\section*{Stokes to anti-Stokes ratio and Raman thermometry}

\subsection*{Problem}

A model crystal shows a Raman line at the assumed shift $\tilde\nu_0=150\ \mathrm{cm^{-1}}$. The laser has the vacuum wavelength $\lambda_L=532\ \mathrm{nm}$. The detector response, collection efficiency, absorption and refractive index are taken as equal at all optical frequencies used. Incident and analysed polarisations are linear and parallel, and there is no magnetic field or magnetic order.

\begin{enumerate}
\item[(a)] The phonons are in equilibrium at $T=295\ \mathrm{K}$, and the laser is far from resonance, so that the Raman polarisability is the same for both lines. Find the Stokes to anti-Stokes ratio in photon counts and in power.
\item[(b)] Under the same optical premises, equal counting times at constant laser power give $N_S=48200$ and $N_{AS}=25600$ counts without background. Find $T$ and its standard deviation for independent Poisson counts.
\item[(c)] Another model crystal has the same phonon at $295\ \mathrm{K}$, but scatters through one sharp electronic level at the assumed energy $E=2.50\ \mathrm{eV}$ above the ground state. What temperature does the formula of (b) return? Use time reversal to find a second laser wavelength, for the anti-Stokes line, that removes the error. What count ratio then results at equal incident photon flux?
\end{enumerate}

\subsection*{Derivation}

Wavenumbers are $\tilde\nu=\omega/(2\pi c)$, with $\tilde\nu_L=1/\lambda_L$. Stokes scattering creates a phonon and emits at $\tilde\nu_L-\tilde\nu_0$; anti-Stokes scattering destroys one and emits at $\tilde\nu_L+\tilde\nu_0$.

Let $A$ be the derivative of the polarisability with respect to the mass-normalised coordinate $Q$. The transition dipole is $A\,\mathcal E\,\langle n\pm1|Q|n\rangle$ for a field amplitude $\mathcal E$. For a harmonic mode,
\begin{equation}
|\langle n+1|Q|n\rangle|^2=\frac{\hbar}{2\omega_0}(n+1),\qquad
|\langle n-1|Q|n\rangle|^2=\frac{\hbar}{2\omega_0}\,n .
\end{equation}
With $x=hc\tilde\nu_0/(k_BT)$ and thermal weights proportional to $e^{-nx}$,
\begin{equation}
\frac{\langle n+1\rangle}{\langle n\rangle}
=\frac{1/(1-e^{-x})}{1/(e^{x}-1)}=e^{x}.
\end{equation}
A dipole radiates power proportional to $\omega_s^4$ at the scattered frequency $\omega_s$. Division by $\hbar\omega_s$ gives a photon rate proportional to $\omega_s^3$. Hence, at one laser frequency,
\begin{equation}
R_m=\left(\frac{\tilde\nu_L-\tilde\nu_0}{\tilde\nu_L+\tilde\nu_0}\right)^{m}
\left|\frac{A_S(\tilde\nu_L)}{A_{AS}(\tilde\nu_L)}\right|^2
\exp\!\left(\frac{hc\tilde\nu_0}{k_BT}\right),
\end{equation}
with $m=3$ for counts and $m=4$ for power.

\subsection*{(a) Predicted ratios}

Here $A_S=A_{AS}$. The data give
\begin{equation}
\tilde\nu_L=18797\ \mathrm{cm^{-1}},\qquad
\theta=\frac{hc\tilde\nu_0}{k_B}=215.8\ \mathrm{K}.
\end{equation}
The thermal factor is $e^{\theta/T}=2.078$, and the frequency factor is $0.9532$ for counts and $0.9382$ for power. Therefore
\begin{equation}
R_3=1.981,\qquad R_4=1.950.
\end{equation}

\subsection*{(b) Temperature from counts}

Solving $R_3=N_S/N_{AS}$ for $T$,
\begin{equation}
T=\frac{\theta}{\ln\!\left[\dfrac{N_S}{N_{AS}}
\left(\dfrac{\tilde\nu_L+\tilde\nu_0}{\tilde\nu_L-\tilde\nu_0}\right)^3\right]}
=317.1\ \mathrm{K}.
\end{equation}
Since $|dT/dR_3|=T^2/(\theta R_3)$, first-order error propagation gives
\begin{equation}
\sigma_T=\frac{T^2}{\theta}\sqrt{\frac1{N_S}+\frac1{N_{AS}}}
=3.6\ \mathrm{K}.
\end{equation}
Using $m=4$ for these counts would give $309.8\ \mathrm{K}$, an error larger than $\sigma_T$.

\subsection*{(c) Near resonance}

Let $\varepsilon_L=hc\tilde\nu_L=2.331\ \mathrm{eV}$ and $\varepsilon_0=hc\tilde\nu_0=18.60\ \mathrm{meV}$. The model keeps the sequence absorption, phonon step, emission, with constant couplings. Its two intermediate states give
\begin{equation}
A_S\propto\frac1{(E-\varepsilon_L)(E-\varepsilon_L+\varepsilon_0)},\qquad
A_{AS}\propto\frac1{(E-\varepsilon_L)(E-\varepsilon_L-\varepsilon_0)},
\end{equation}
with the same prefactor. At the same laser frequency,
\begin{equation}
\rho=\left|\frac{A_S}{A_{AS}}\right|^2
=\left(\frac{E-\varepsilon_L-\varepsilon_0}{E-\varepsilon_L+\varepsilon_0}\right)^2
=0.6436.
\end{equation}
The count ratio is $\rho R_3=1.275$. The formula of (b) then returns
\begin{equation}
T_{\rm app}=\frac{\theta}{\theta/T+\ln\rho}=742\ \mathrm{K}
\end{equation}
instead of $295\ \mathrm{K}$.

The count ratio near resonance lies below the one far from resonance at every temperature shown, by the constant factor $\rho$. Both are plotted against the phonon temperature for $\lambda_L=532\ \mathrm{nm}$ and $\tilde\nu_0=150\ \mathrm{cm^{-1}}$, with $E=2.50\ \mathrm{eV}$ for the lower curve. The horizontal line meets the lower curve at the true temperature, but the upper curve, which the formula of (b) assumes, only at $T_{\rm app}$.

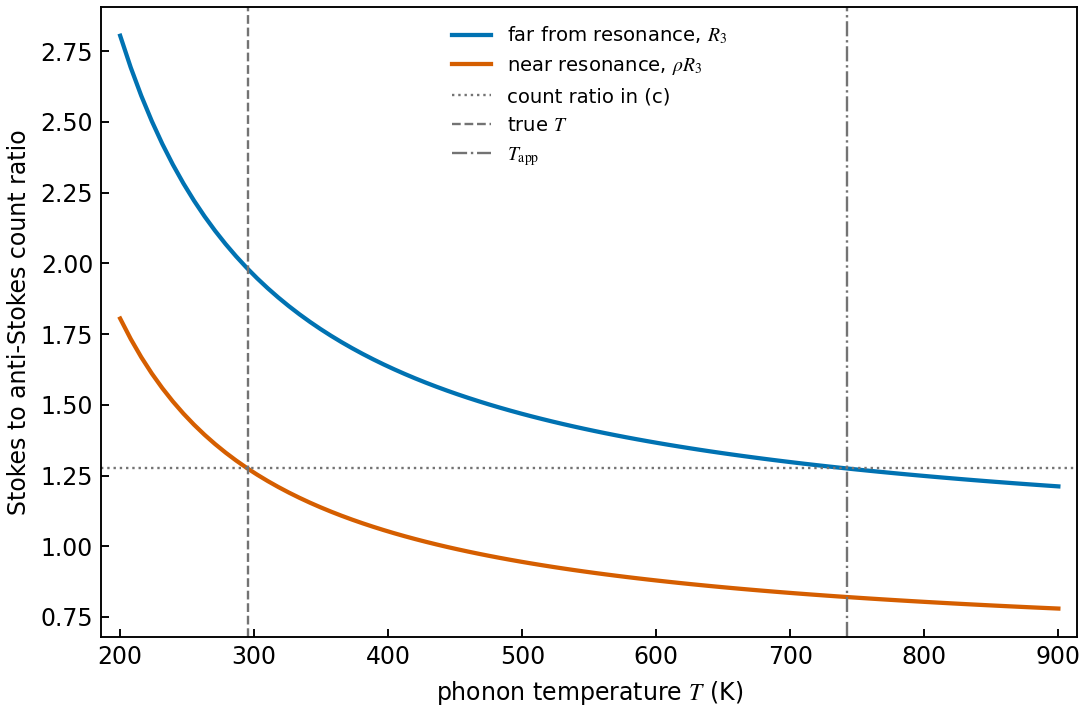

Time reversal turns the Stokes process $\tilde\nu_L\to\tilde\nu_L-\tilde\nu_0$ into the anti-Stokes process $\tilde\nu_L-\tilde\nu_0\to\tilde\nu_L$. Thus
\begin{equation}
|A_S(\tilde\nu_L)|=|A_{AS}(\tilde\nu_L-\tilde\nu_0)|,
\end{equation}
as replacing $\varepsilon_L$ by $\varepsilon_L-\varepsilon_0$ in the model's $A_{AS}$ confirms. The polarisabilities therefore match if the anti-Stokes line is excited at
\begin{equation}
\lambda_L'=\frac1{\tilde\nu_L-\tilde\nu_0}=536.3\ \mathrm{nm}.
\end{equation}
At equal incident photon flux, $|\mathcal E|^2$ is proportional to the incident frequency $\omega_i$, so the photon rate carries the factor $\omega_i\omega_s^3$. The polarisabilities cancel:
\begin{equation}
\frac{N_S(\tilde\nu_L)}{N_{AS}(\tilde\nu_L-\tilde\nu_0)}
=\frac{\tilde\nu_L(\tilde\nu_L-\tilde\nu_0)^3}{(\tilde\nu_L-\tilde\nu_0)\tilde\nu_L^3}\,e^{\theta/T}
=\left(\frac{\tilde\nu_L-\tilde\nu_0}{\tilde\nu_L}\right)^2e^{\theta/T}
=2.045.
\end{equation}
This ratio yields $T$ without knowledge of $E$.